# Voltage and ion flux of a capacitive discharge at fixed power

In the uniform-density model defined below, at fixed absorbed power, gas state and geometry, a capacitive discharge has a voltage amplitude $V\propto 1/\omega$ in the limit where nearly all of its power goes into accelerating ions. Here $\omega$ is the angular drive frequency. In the same limit the model's plasma density and ion flux are proportional to $\omega$. We derive this result, find the correction for the power taken by the electrons, and apply both to a model CF$_4$ etcher whose frequency is raised from 27.12 to 60 MHz.

## Conventions and premises

We use SI units. The elementary charge is $e>0$, the electron mass is $m$, and the electron temperature $T_e$ is an energy. Angle brackets denote an average over one rf period. Amplitudes are peak values. The power $P$ is the power absorbed in the discharge, and $S=P/A$ is that power per unit area $A$ of one electrode.

**P1. Geometry and drive.** Two equal parallel electrodes, $a$ at $x=0$ and $b$ at $x=l$, bound a one-dimensional discharge without side losses. The current density in the $+x$ direction is $J(t)=J_0\cos\omega t$. Neither electrode draws a net direct current, and neither emits electrons. Fields are electrostatic, and the discharge is in a periodic steady state.

**P2. Gas.** The pressure, temperature and composition of the gas are fixed, so its number density $n_g$ is fixed too.

**P3. Charged particles.** There is one species of singly charged positive ion, of mass $M$, and there are no negative ions. The ion density $n$ is constant in time and uniform across the gap, sheaths included. This profile is prescribed and is not recomputed from the ion acceleration. The electrons are Maxwellian with a uniform, constant $T_e$, and their oscillation speed $u_0$ satisfies $mu_0^2\ll T_e$.

**P4. Ion loss.** Each electrode receives the Bohm flux $\Gamma=nu_B$, with $u_B=\sqrt{T_e/M}$. The ions respond to the time-averaged field, which we express by the condition $\omega_{pi}^2\ll\omega^2$, with $\omega_{pi}^2=e^2n/(\varepsilon_0M)$.

**P5. Sheaths.** At a sharp moving front the electron density falls from $n$ to zero. The mean sheath voltage is large compared with $T_e/e$. The sheath motion is computed from the displacement current, with $e\Gamma\ll J_0$. The sheaths are thin, so the length of the bulk plasma is set equal to $l$ in the particle and energy balances.

**P6. Bulk.** The electrons carry the current in the bulk and are heated there by collisions with the gas. This ohmic heating is the model's heating mechanism. The momentum-transfer frequency $\nu$ is set by the gas and by $T_e$. The bulk displacement current is dropped against $J$, and the bulk field and voltage are dropped against those of the sheaths.

**P7. Ionization and its cost.** Ions are created by single electron impacts, with rate coefficient $K_{iz}(T_e)$, and are lost at the electrodes. The ratio $K_{iz}/u_B$ increases with $T_e$. For each electron-ion pair lost, the electron population gives up an energy $\mathcal{E}$ that is set by the gas and by $T_e$. It includes collisional losses, the kinetic energy of the escaping electron and the energy that brings the ion to the Bohm speed.

## Step 1: The particle balance fixes the electron temperature

Per unit area, the bulk creates $n_gK_{iz}nl$ ions per unit time and the two electrodes remove $2nu_B$. In the steady state these rates are equal. The density cancels and leaves

$$\frac{K_{iz}(T_e)}{u_B(T_e)}=\frac{2}{n_g l}. \tag{1}$$

The left side increases with $T_e$ by P7, so there is at most one solution, and we consider a discharge for which it exists. The right side is fixed by P1 and P2. Hence $T_e$ does not depend on the frequency, the voltage or the power. The same then holds for $u_B$, $\nu$ and $\mathcal{E}$, which are constants in all that follows.

## Step 2: The current moves the sheath edges

Let $s_a(t)$ be the width of the sheath at electrode $a$. Inside it the charge density is $en$, so Gauss's law reads $\partial E/\partial x=en/\varepsilon_0$. By P6 the field is taken to vanish at the electron front. Integration gives

$$E(x,t)=\frac{en}{\varepsilon_0}\,(x-s_a),\qquad 0\le x\le s_a. \tag{2}$$

This field is negative, so it pushes ions toward the electrode. In the sheath at electrode $b$, of width $s_b(t)$, the same integration gives $E=(en/\varepsilon_0)(x-l+s_b)$, which is positive.

The total current density is the same at every $x$, and in the sheaths it is the displacement current $\varepsilon_0\,\partial E/\partial t$. Differentiating the two fields gives

$$J_0\cos\omega t=-en\,\frac{ds_a}{dt}=en\,\frac{ds_b}{dt}. \tag{3}$$

Each width therefore oscillates sinusoidally about a constant, and the condition of zero direct current determines that constant. Electrons must reach each electrode to cancel the ion charge arriving there. With a sharp front they can do so when the sheath width is zero, and the width cannot be negative. The minimum of each width is thus zero, and

$$s_a=s_0(1-\sin\omega t),\qquad s_b=s_0(1+\sin\omega t),\qquad s_0=\frac{J_0}{en\omega}. \tag{4}$$

Each sheath has mean width $s_0$ and collapses once per period. The sum $s_a+s_b=2s_0$ is constant, so the thin-sheath condition of P5 is $2s_0\ll l$.

## Step 3: The mean sheath voltage is proportional to the rf amplitude

The potential of the plasma relative to electrode $a$ follows from integrating Eq. (2):

$$V_a=-\int_0^{s_a}E\,dx=\frac{en s_a^2}{2\varepsilon_0}=\frac{en s_0^2}{2\varepsilon_0}(1-\sin\omega t)^2. \tag{5}$$

The potential of the plasma relative to electrode $b$, called $V_b$, has the same form with $1+\sin\omega t$ in the bracket. With the bulk voltage dropped, the potential of $a$ relative to $b$ is $V_b-V_a$. The constant terms and the terms in $\sin^2\omega t$ cancel in this difference, since $(1+\sin\omega t)^2-(1-\sin\omega t)^2=4\sin\omega t$. Therefore

$$V_b-V_a=V\sin\omega t,\qquad V=\frac{2en s_0^2}{\varepsilon_0}. \tag{6}$$

This defines the voltage amplitude $V$ across the electrodes. The current leads the voltage by a quarter period, and Eqs. (4) and (6) give $J_0=\omega\varepsilon_0V/(2s_0)$. The two sheaths together thus form a capacitance $\varepsilon_0/(2s_0)$ per unit area.

To average Eq. (5) we use $\langle\sin\omega t\rangle=0$ and $\langle\sin^2\omega t\rangle=1/2$, which give $\langle(1-\sin\omega t)^2\rangle=3/2$. The mean voltage across either sheath is then

$$\bar V=\frac{3en s_0^2}{4\varepsilon_0}=\frac38\,V. \tag{7}$$

The factor $3/8$ contains neither the density nor the frequency.

We can also eliminate the sheath width. Equation (4) gives $J_0^2=e^2n^2\omega^2s_0^2$, and Eq. (6) gives $s_0^2=\varepsilon_0V/(2en)$. Together they yield

$$\frac{J_0^2}{n}=\frac{e\varepsilon_0}{2}\,\omega^2V. \tag{8}$$

## Step 4: Electron heating is proportional to $\omega^2V$

In the bulk the mean electron velocity $u$ obeys $m\,du/dt=-eE-m\nu u$, and the current density is $J=-enu$. Eliminating $u$ gives the field needed to drive the current:

$$E=\frac{m}{e^2n}\left(\frac{dJ}{dt}+\nu J\right). \tag{9}$$

The power delivered per unit volume is $JE$. Its first term is proportional to $d(J^2)/dt$, which averages to zero because $J$ is periodic. Its second term contains $\langle J^2\rangle=J_0^2/2$. Multiplying the average by the bulk length $l$ gives the electron heating per unit area,

$$S_e=\frac{m\nu l}{2e^2}\,\frac{J_0^2}{n}=\frac{\varepsilon_0m\nu l}{4e}\,\omega^2V, \tag{10}$$

where the second form uses Eq. (8). At given $\omega$ and $V$ the heating is independent of the density. A denser plasma has a lower resistance, in proportion to $1/n$, but its thinner sheaths pass a larger current, with $J_0^2$ proportional to $n$.

Equation (9) also turns P6 into two inequalities. The bulk field has amplitude $E_0=mJ_0\sqrt{\omega^2+\nu^2}/(e^2n)$. With $\omega_p^2=e^2n/(\varepsilon_0m)$, the ratio of bulk displacement current to total current and the ratio of bulk voltage to $V$ must satisfy

$$\delta\equiv\frac{\varepsilon_0\omega E_0}{J_0}=\frac{\omega\sqrt{\omega^2+\nu^2}}{\omega_p^2}\ll1,\qquad \frac{E_0l}{V}=\frac{\delta\,l}{2s_0}\ll1. \tag{11}$$

The number $\delta$ is also the ratio of $E_0$ to the mean field magnitude $ens_0/\varepsilon_0$ at an electrode.

## Step 5: Density and flux are proportional to $\omega^2V$

Pairs are lost at the rate $2\Gamma$ per unit area, and each costs the electrons the energy $\mathcal{E}$. The electron energy balance is therefore

$$S_e=2\Gamma\mathcal{E}. \tag{12}$$

Inserting Eq. (10) and solving for the flux gives

$$\Gamma=g\,\omega^2V,\qquad n=\frac{g}{u_B}\,\omega^2V,\qquad g\equiv\frac{\varepsilon_0m\nu l}{8e\mathcal{E}}. \tag{13}$$

By Step 1 the coefficient $g$ stays constant when the frequency or the power is changed.

The same balance fixes the electron oscillation speed $u_0=J_0/(en)=\omega s_0$. In terms of $u_0$, the first form of Eq. (10) is $S_e=\tfrac12m\nu l\,nu_0^2$. We set this equal to $2nu_B\mathcal{E}$, and the density cancels:

$$u_0=\sqrt{\frac{4u_B\mathcal{E}}{m\nu l}},\qquad s_0=\frac{u_0}{\omega}. \tag{14}$$

This shows where the factor $\omega^2$ in Eq. (13) comes from. The electrons must oscillate at a fixed speed to make up their energy losses, so their excursion $s_0$ shrinks as $1/\omega$. By Eq. (6), a thinner sheath holds a given voltage if its charge density is larger in proportion to $1/s_0^2$, that is, to $\omega^2$.

## Step 6: The total power

Three currents cross each sheath, and we take the power of each in turn.

- The displacement current absorbs no net power. By Eqs. (3) and (5), the product $JV_a$ is proportional to $d(s_a^3)/dt$, which averages to zero.
- The electrons cross at the instant of collapse. The sheath voltage is then zero, so they exchange no energy with the sheath field.
- The ions fall through the mean voltage $\bar V$ by P4, so the field does the work $e\bar V$ on each. If they cross without collisions, this work is their gain in kinetic energy.

The power given to the ions in the two sheaths is therefore

$$S_i=2e\Gamma\bar V=\frac34\,e\Gamma V=\frac34\,eg\,\omega^2V^2. \tag{15}$$

One factor of $V$ comes from the flux and the other from the work per ion. Adding Eq. (12) gives the total,

$$S=2\Gamma\left(e\bar V+\mathcal{E}\right)=\frac34\,eg\,\omega^2\,V\,(V+V_c),\qquad V_c\equiv\frac{8\mathcal{E}}{3e}. \tag{16}$$

The fraction of the absorbed power that goes to the ions is

$$\eta\equiv\frac{S_i}{S}=\frac{V}{V+V_c}. \tag{17}$$

Ions and electrons thus take equal shares at $V=V_c$, and the ions take most of the power when $V\gg V_c$.

## Step 7: Fixed power in the ion-dominated limit

For $V\gg V_c$ we replace $V+V_c$ by $V$ in Eq. (16), which becomes $S=\tfrac34eg(\omega V)^2$. Holding the power fixed then holds the product $\omega V$ fixed. We mark this limit by the subscript $\infty$ and solve for the voltage:

$$\boxed{V_\infty=\frac1\omega\sqrt{\frac{4S}{3eg}}=\frac1\omega\sqrt{\frac{32\,\mathcal{E}S}{3\,\varepsilon_0m\nu l}}} \tag{18}$$

In Eq. (13) we write $\omega^2V=\omega\,(\omega V)$. The bracket is constant, so one power of $\omega$ remains:

$$\boxed{\Gamma_\infty=\omega\sqrt{\frac{4gS}{3e}}=\omega\sqrt{\frac{\varepsilon_0m\nu l\,S}{6e^2\mathcal{E}}},\qquad n_\infty=\frac{\Gamma_\infty}{u_B}} \tag{19}$$

**At fixed power, gas state and geometry, the voltage scales as $1/\omega$, and the density and ion flux scale as $\omega$.** The product of flux and work per ion is $S/2$ at each electrode, whatever the frequency. Raising the frequency therefore divides the same power among more ions, each of which receives less energy.

The other quantities follow from Eqs. (7), (12) and (14), together with $J_0=enu_0$:

| Quantity | Scaling for $V\gg V_c$ |
|---|---|
| Amplitude $V$ and work per ion $e\bar V$ | $S^{1/2}\,\omega^{-1}$ |
| Density $n$ and ion flux $\Gamma$ | $S^{1/2}\,\omega$ |
| Current amplitude $J_0$ | $S^{1/2}\,\omega$ |
| Electron heating $S_e$ | $S^{1/2}\,\omega$ |
| Mean sheath width $s_0$ | $\omega^{-1}$ |

Power raises the flux and the work per ion together, whereas frequency moves them in opposite directions.

## Step 8: Keeping the electrons' share of the power

The electron heating grows with frequency while $S$ stays fixed, so the condition $V\gg V_c$ weakens as $\omega$ rises. To include this effect we keep both terms in Eq. (16). With the definition of $V_\infty$ in Eq. (18), that equation reads $V(V+V_c)=V_\infty^2$. Its positive root is

$$V=\sqrt{V_\infty^2+\frac{V_c^2}{4}}-\frac{V_c}{2}. \tag{20}$$

Equation (17) gives $V+V_c=V/\eta$, so the same quadratic can be written $V^2=\eta V_\infty^2$. The flux is proportional to $V$ at a given frequency, and hence

$$V=\sqrt\eta\;V_\infty,\qquad \Gamma=\sqrt\eta\;\Gamma_\infty,\qquad n=\sqrt\eta\;n_\infty. \tag{21}$$

The limiting formulas thus overestimate all three quantities by the same factor $1/\sqrt\eta$. For two frequencies $\omega_1$ and $\omega_2$ at equal power,

$$\frac{V_2}{V_1}=\frac{\omega_1}{\omega_2}\sqrt{\frac{\eta_2}{\eta_1}},\qquad \frac{\Gamma_2}{\Gamma_1}=\frac{n_2}{n_1}=\frac{\omega_2}{\omega_1}\sqrt{\frac{\eta_2}{\eta_1}}. \tag{22}$$

For the local exponents we take the logarithm of Eq. (16) and differentiate at fixed $S$. Since $d\ln(V+V_c)=\eta\,d\ln V$, this gives $0=2\,d\ln\omega+(1+\eta)\,d\ln V$. Equation (13) gives $d\ln\Gamma=2\,d\ln\omega+d\ln V$. Therefore

$$\frac{d\ln V}{d\ln\omega}=-\frac{2}{1+\eta},\qquad \frac{d\ln\Gamma}{d\ln\omega}=\frac{2\eta}{1+\eta}. \tag{23}$$

As $\eta\to1$ the exponents tend to $-1$ and $+1$, in agreement with Step 7. For $\eta<1$ the voltage falls faster than $1/\omega$ and the flux rises more slowly than $\omega$. As $\eta\to0$ the exponents tend to $-2$ and $0$, and the flux approaches the ceiling $S/(2\mathcal{E})$ that Eq. (12) sets when the electrons take all the power.

Setting $V=V_c$ in Eq. (16) gives the frequency at which the two shares are equal:

$$\omega_c=\frac{1}{V_c}\sqrt{\frac{2S}{3eg}}. \tag{24}$$

Because $V_\infty/V_c=\sqrt2\,\omega_c/\omega$, the condition $V\gg V_c$ is equivalent to $\omega\ll\omega_c$.

## Range of validity

Equations (20) to (24) hold under P1 to P7. The proportionalities of Step 7 need $\omega\ll\omega_c$ in addition, which bounds the frequency from above. Two of the premises bound it from below. By Eqs. (6) and (14), the small parameters of P5 and P4 are

$$\frac{2s_0}{l}=\frac{2u_0}{\omega l},\qquad \frac{\omega_{pi}^2}{\omega^2}=\frac{eV}{2Mu_0^2}, \tag{25}$$

and both grow as the frequency is lowered at fixed power. The scaling applies in the window where these two ratios and $\omega/\omega_c$ are small and the other premises are met.

## Numerical illustration: a model CF₄ etcher

An etcher with electrode area 700 cm² and gap 3 cm absorbs 1500 W. Its frequency is changed from 27.12 to 60 MHz at the same absorbed power and gas state.

We represent the CF$_4$ discharge by the model above, assuming CF$_3^+$ as the single ion species, with mass 69 amu, and no negative ions. We also assume $T_e$ = 4 eV as the solution of Eq. (1), a collision frequency $\nu$ = 2.0 × 10⁸ s⁻¹, and an energy cost $\mathcal{E}$ = 60 eV per pair. The results below belong to this model with these assumed parameters and are not data for CF$_4$.

The quantities common to both frequencies are:

- the power per area, $S$ = 2.14 W/cm²;
- the Bohm speed, $u_B$ = 2.37 km/s;
- the flux coefficient of Eq. (13), $g$ = 3.93 s/(m² V);
- the oscillation speed of Eq. (14), $u_0$ = 129 km/s;
- the equal-share voltage of Eq. (16), $V_c$ = 160 V;
- the equal-share frequency of Eq. (24), $\omega_c/2\pi$ = 150 MHz.

Equations (18) and (19) give the limiting values in the first two rows of the table. For the remaining rows we take $V$ from Eq. (20) and insert it in Eqs. (7), (13) and (17), with $s_0$ and $J_0=enu_0$ from Eq. (14).

| Quantity | 27.12 MHz | 60 MHz | Ratio |
|---|---|---|---|
| $V_\infty$ (V) | 1250 | 565 | 0.452 |
| $\Gamma_\infty$ (cm⁻² s⁻¹) | 1.43 × 10¹⁶ | 3.16 × 10¹⁶ | 2.21 |
| $V$ (V) | 1170 | 491 | 0.418 |
| $e\bar V$ (eV) | 440 | 184 | 0.418 |
| $\Gamma$ (cm⁻² s⁻¹) | 1.34 × 10¹⁶ | 2.74 × 10¹⁶ | 2.05 |
| $n$ (cm⁻³) | 5.66 × 10¹⁰ | 1.16 × 10¹¹ | 2.05 |
| $s_0$ (mm) | 0.757 | 0.342 | 0.452 |
| $J_0$ (A/cm²) | 0.117 | 0.239 | 2.05 |
| $\eta$ | 0.880 | 0.754 | 0.857 |

The ratios that P3 to P6 require to be small are all below one tenth at both frequencies:

| Ratio | Premise | 27.12 MHz | 60 MHz |
|---|---|---|---|
| $mu_0^2/T_e$ | P3 | 0.024 | 0.024 |
| $\omega_{pi}^2/\omega^2$ | P4 | 0.049 | 0.021 |
| $T_e/(e\bar V)$ | P5 | 0.0091 | 0.022 |
| $e\Gamma/J_0$ | P5 | 0.018 | 0.018 |
| $2s_0/l$ | P5 | 0.050 | 0.023 |
| $\delta$ | P6 | 2.5 × 10⁻⁴ | 4.4 × 10⁻⁴ |
| $E_0l/V$ | P6 | 0.0049 | 0.019 |

The ions take more than half of the power at both operating points, and their share falls from 88 % to 75 %. By Eq. (23), the local voltage exponent moves from −1.06 to −1.14 across the change, and the local flux exponent from 0.94 to 0.86.

The ion-dominated scaling predicts that the voltage is multiplied by 0.452 and the density and flux by 2.21. The electrons' share multiplies both factors by $\sqrt{\eta_2/\eta_1}$ = 0.926, as in Eq. (22). At the same 1500 W, the model etcher at 60 MHz therefore delivers 2.05 times the ion flux, while its voltage amplitude drops from 1170 V to 491 V and the work per ion from 440 eV to 184 eV.

The correction of Step 8 is plotted for this etcher at a fixed 1500 W, gas state and geometry, with the flux and voltage of Eq. (21) beside their ion-dominated limits, $\Gamma_\infty\propto\omega$ and $V_\infty\propto1/\omega$. Fluxes are divided by the value of $\Gamma_\infty$ at 27.12 MHz and voltages by the value of $V_\infty$ there, and the points mark operation at 27.12 and 60 MHz. Both quantities lie below their limits by the same factor $\sqrt\eta$, which falls from 0.938 to 0.868 between these two frequencies as the electrons take a larger share of the power.

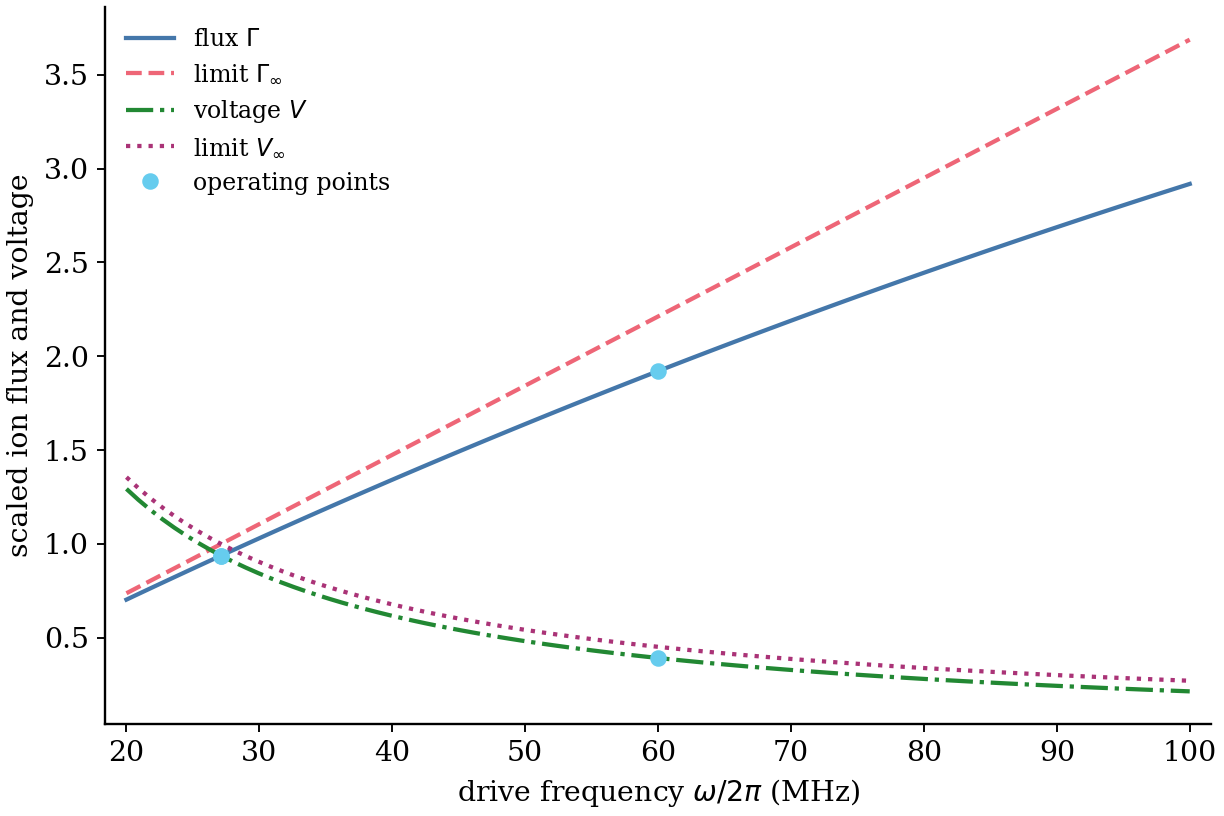

